# Pump time constant and the shape of a desorption trace

## Gas balance and conventions

A chamber of volume $V$ is pumped at constant speed $S_p$. Let $p(t)$ be the D$_2$ partial pressure above its base value and $Q(t)$ the number of D$_2$ molecules leaving the sample per second. The gas is ideal at constant temperature $T_g$, it mixes instantly, and neither the walls nor the sample take it up again. Then

$$V\frac{dp}{dt}=k_BT_g\,Q-S_p\,p .$$

With $\tau=V/S_p$,

$$Q=\frac{V}{k_BT_g}\left(\frac{dp}{dt}+\frac{p}{\tau}\right).$$

The true rate is proportional to $dp/dt+p/\tau$. Define the apparent rate $s=S_p\,p/(k_BT_g)$, which is the number of molecules pumped away per second. It obeys

$$\tau\frac{ds}{dt}+s=Q,\qquad s(t)=\int_0^\infty Q(t-z)\,\frac{e^{-z/\tau}}{\tau}\,dz .$$

The trace is the true rate convolved with a normalised exponential.

## What the pump does to the moments

Let $Q$ have a finite yield $N=\int Q\,dt$, mean time $m$ and variance $\sigma^2$, and let the record cover the whole trace, so that $s$, $ts$ and $t^2s$ vanish at both ends. Multiply the balance by $1$, $t$ and $t^2$ and integrate by parts:

$$\int s\,dt=N,\qquad \langle t\rangle_s=m+\tau,\qquad \langle t^2\rangle_s=\sigma^2+m^2+2\tau(m+\tau).$$

Subtracting $(m+\tau)^2$ from the last result gives

$$\operatorname{var}_s=\sigma^2+\tau^2 .$$

The yield is kept, the mean is delayed by $\tau$, and the variance grows by $\tau^2$, whatever the shape of $Q$. In terms of pressure, $\int p\,dt=k_BT_gN/S_p$: the area depends on the pumping speed but not on the volume.

The standard deviation of the trace has two limits:

$$\sqrt{\sigma^2+\tau^2}\simeq
\begin{cases}\sigma+\tau^2/(2\sigma), & \tau\ll\sigma\\[2pt] \tau+\sigma^2/(2\tau), & \tau\gg\sigma.\end{cases}$$

A small time constant therefore moves the trace at first order and broadens it at second order.

## A model for D$_2$ from Cu(111)

Peak position and height need a definite $Q$. Take recombination of two D atoms as a second-order process with constant activation energy $E$ and prefactor $\nu$:

$$\frac{d\theta}{dt}=-\nu\theta^2e^{-E/k_BT},\qquad T=T_0+\beta t .$$

Here $\theta$ is the D coverage, with initial value $\theta_0$, and $\kappa=\nu\theta_0$. Expand the exponent about a temperature $T_p$, reached at time $t_p$, and set

$$w=\frac{k_BT_p^2}{\beta E},\qquad x=\frac{t-t_p}{w},\qquad \xi=\frac{E}{k_BT_p}.$$

The exponent becomes $-\xi+x-x^2/\xi+\dots$. The model keeps the first two terms, which requires $x^2\ll\xi$ over the part of the peak that matters. Choosing $T_p$ so that $\kappa w e^{-\xi}=1$ gives

$$\frac{\theta}{\theta_0}=\frac{1}{1+e^{x}},\qquad Q=\frac{N}{w}\,q(x),\qquad q(x)=\frac{1}{4\cosh^2(x/2)} .$$

The true rate is symmetric about $t_p$, has height $N/(4w)$, and has standard deviation $\sigma=\pi w/\sqrt3$.

The ramp is 1 K/s. The assumed kinetic parameters are $E$ = 0.8 eV and $\kappa$ = 10¹² s⁻¹. They give $\xi$ = 30.0, $T_p$ = 310 K, $w$ = 10.3 s and $\sigma$ = 18.8 s. These and all later numbers belong to the model, not to a measured copper surface.

## Dimensional analysis

The shape depends on $\beta$, $E/k_B$, $\kappa$ and $\tau$. Their units contain two independent dimensions, time and temperature, so two groups remain:

$$\Lambda=\frac{\kappa E}{k_B\beta},\qquad \kappa\tau .$$

The first fixes the peak. Inserting $w=E/(k_B\beta\xi^2)$ into $\kappa w=e^\xi$ gives

$$\xi^2e^{\xi}=\Lambda,\qquad \xi=2\,W\!\left(\tfrac12\sqrt\Lambda\right),$$

where $W$ is the principal branch of the Lambert function. The two groups then combine into the one number that controls the pump distortion:

$$a=\frac{\tau}{w}=\kappa\tau e^{-\xi}.$$

With $y=ws/N$, the balance reads $a\,y'+y=q(x)$. Differentiating $\xi+2\ln\xi=\ln\Lambda$ gives $d\xi/d\ln\Lambda=\xi/(\xi+2)$, and hence the local power laws below.

| Parameter raised, others fixed | Local exponent of $a$ | Value in the model | $a$ moves toward |
|---|---:|---:|---|
| $V$ | $1$ | 1 | large |
| $S_p$ | $-1$ | −1 | small |
| $\beta$ | $\xi/(\xi+2)$ | 0.937 | large |
| $E$ | $-\xi/(\xi+2)$ | −0.937 | small |
| $\kappa$ | $2/(\xi+2)$ | 0.0626 | large |

Lowering a parameter reverses the direction. For large $\xi$ the ramp exponent is $1-2/\xi+\dots$, so faster heating increases $a$ slightly less than in proportion. The exponent of $\kappa$ tends to zero as $2/\xi$, which makes the coverage dependence weak. The limit of small $\xi$ lies outside the premise $x^2\ll\xi$.

## Small $a$: the trace follows the rate

Repeated substitution of $y=q-ay'$ gives

$$y=q-aq'+a^2q''-a^3q'''+\dots$$

Near its maximum, $q=\frac14(1-x^2/4+x^4/24+\dots)$. Setting $y'=0$ with $x=a+ca^3$ leaves, at order $a^3$,

$$-\frac c8+\frac1{24}-\frac18+\frac14-\frac14=0,\qquad c=-\frac23 .$$

The peak delay is therefore

$$\delta=\tau\left(1-\frac{2}{3}\frac{\tau^2}{w^2}+\dots\right).$$

At the maximum of the trace $y'=0$, so $y=q$ there: the apparent rate peaks where it crosses the true rate. Its height follows by evaluating $q$ at the delayed position:

$$s_{\max}=\frac{N}{4w}\left(1-\frac{\tau^2}{4w^2}+\dots\right),\qquad
p_{\max}\simeq\frac{k_BT_gN}{4wS_p}.$$

In this regime the peak pressure is set by the pumping speed, and the volume enters through the correction.

## Large $a$: the chamber integrates

Now desorption ends before much gas has been pumped away. The maximum lies at $x$ of order $\ln a$. There, up to terms of order $(\ln a)^2/a^2$,

$$a\,y=1-\frac{x}{a}-e^{-x},\qquad q=e^{-x}-2e^{-2x}.$$

The term $x/a$ is gas already pumped away, and $e^{-x}$ is gas still on the surface. Equating $y$ and $q$ gives

$$\frac{\delta}{w}=\ln a+\frac{\ln a-1}{a}+\dots,\qquad
s_{\max}=\frac N\tau\left(1-\frac{1+\ln a}{a}+\dots\right).$$

The leading peak pressure is $k_BT_gN/V$, independent of pumping speed. The peak delay grows logarithmically while the mean delay remains $\tau$. Reading a peak shift as $\tau$ therefore fails in this regime, although the moment relation still holds.

## The edges and their crossover

On the leading edge $q\simeq e^x$. The solution that vanishes in the past is $y=q/(1+a)$. The pump reduces the amplitude but leaves the logarithmic slope $1/w$ unchanged.

On the trailing edge $q\simeq e^{-x}$, and two exponentials compete:

- For $a<1$, $y\simeq q/(1-a)$. The tail keeps the decay time $w$ of the desorption.
- For $a>1$, the pump exponential survives longest:

$$s\simeq\frac N\tau\,\frac{\pi/a}{\sin(\pi/a)}\,e^{-(t-t_p)/\tau}.$$

The prefactor is the integral $\int q\,e^{x/a}dx$. For large $a$ it becomes $1+\sigma^2/(2\tau^2)+\dots$.

- At $a=1$ the balance integrates to $y=e^{-x}\left[\ln(1+e^x)-e^x/(1+e^x)\right]$, whose tail is $(x-1)e^{-x}$. The peak delay is then 0.771 $w$.

## Where the crossovers lie

Different features change regime at different time constants:

| Feature | Crossover | $\tau$ in the model (s) |
|---|---|---:|
| Decay time of the tail | $\tau=w$ | 10.3 |
| Equal variance from pump and desorption | $\tau=\sigma=\pi w/\sqrt3$ | 18.8 |
| Equal leading forms of peak pressure | $\tau=4w$ | 41.4 |

For a chamber of 0.03 m³ the tail crossover occurs at $S_p=V/w$ = 0.00290 m³/s.

If the ramp is varied instead, $w$ changes with it. At $\tau=w$ one has $\xi=\ln(\kappa\tau)$, so

$$\beta_*=\frac{E}{k_B\tau\,[\ln(\kappa\tau)]^2}.$$

Solving the same relation for the kinetic parameters gives

$$E_*=k_B\beta\tau[\ln(\kappa\tau)]^2,\qquad \kappa_*=\frac1\tau\exp\sqrt{\frac{E}{k_B\beta\tau}} ,$$

under the same premise on $\xi$.

## Three pumping speeds

The chamber volume is 0.03 m³, the gas temperature is 300 K, and the assumed yield is 2 × 10¹⁴ D$_2$ molecules. Three valve settings give the following results. Peak delays and heights come from numerical solution of $y'=0$, not from the limiting formulas.

| Quantity | A | B | C |
|---|---:|---:|---:|
| $S_p$ (m³/s) | 0.1 | 0.003 | 0.0003 |
| $\tau$, equal to the mean delay (s) | 0.300 | 10 | 100 |
| $a=\tau/w$ | 0.0290 | 0.967 | 9.67 |
| Standard deviation of trace (s) | 18.8 | 21.3 | 102 |
| Peak delay (s) | 0.300 | 7.79 | 25.4 |
| $s_{\max}$ relative to $N/(4w)$ | 0.99979 | 0.871 | 0.290 |
| Peak pressure rise (Pa) | 2.00 × 10⁻⁷ | 5.81 × 10⁻⁶ | 1.94 × 10⁻⁵ |
| Crossover ramp $\beta_*$ (K/s) | 44.3 | 1.04 | 0.0893 |

At 1 K/s a delay in seconds has the same numerical value in kelvin. Setting A lies in the small-$a$ regime, B near the tail crossover, and C on the large-$a$ side. For C the two-term logarithmic formula gives a peak delay of 24.8 s, against the numerical value in the table.

The plot below compares the true rate with the apparent rates for settings B and C, at a ramp of 1 K/s with $E$ = 0.8 eV, $\kappa$ = 10¹² s⁻¹ and $V$ = 0.03 m³; the trace for A, delayed by only 0.300 s, would nearly coincide with the true rate. Each trace peaks where it crosses the true rate, and the larger time constant of C gives a lower, later maximum and a much longer tail.

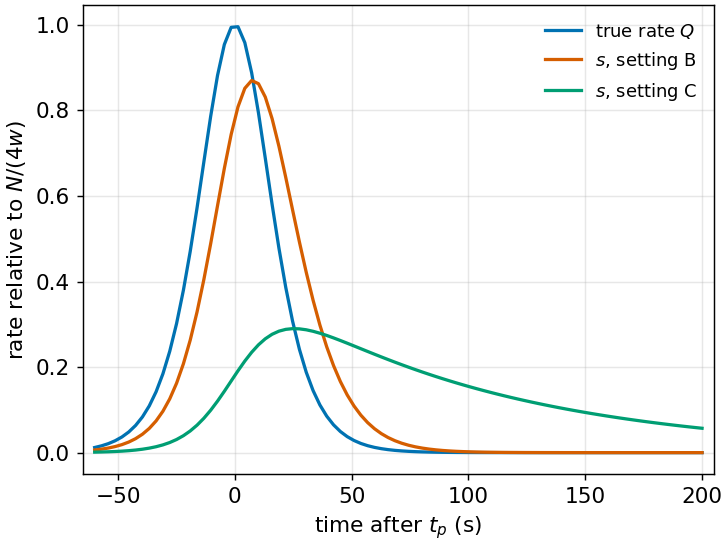

## Finite records and recovery of the rate

If recording stops at $t_e$, integration of the balance gives

$$\int_{-\infty}^{t_e}s\,dt=\int_{-\infty}^{t_e}Q\,dt-\tau s(t_e),\qquad
\tau s(t_e)=\frac{V\,p(t_e)}{k_BT_g}.$$

The missing term is the gas still in the chamber. For setting C, stopping 200 s after $t_p$ leaves a fraction 0.138 of the total yield there. Adding $Vp(t_e)/(k_BT_g)$ restores the amount desorbed up to $t_e$.

To recover $Q$ from readings spaced by $\Delta t$, use

$$Q_i\simeq s_i+\tau\,\frac{s_{i+1}-s_{i-1}}{2\Delta t}.$$

If the readings carry independent noise of equal variance, the noise amplitude is multiplied by

$$g=\sqrt{1+\frac{\tau^2}{2\Delta t^2}}\simeq
\begin{cases}1+\tau^2/(4\Delta t^2), & \tau\ll\Delta t\\[2pt] \tau/(\sqrt2\,\Delta t), & \tau\gg\Delta t.\end{cases}$$

The two contributions to the noise variance are equal at $\Delta t=\tau/\sqrt2$. For setting B and a spacing of 1 s, $g$ = 7.14.

Wider spacing lowers this noise but distorts the derivative. On an edge proportional to $e^{t/w}$, the difference formula multiplies the derivative by

$$\frac{\sinh(\Delta t/w)}{\Delta t/w}=1+\frac{\Delta t^2}{6w^2}+\dots$$

For the same spacing the relative excess is 0.00156. Choosing $\Delta t$ well above $\tau$ and well below $w$ keeps both effects small, which requires $\tau\ll w$. When $\tau$ is comparable with $w$ or larger, noise and derivative error must be traded against each other; the yield, mean and variance can still be corrected through the moment relations without differentiating the trace.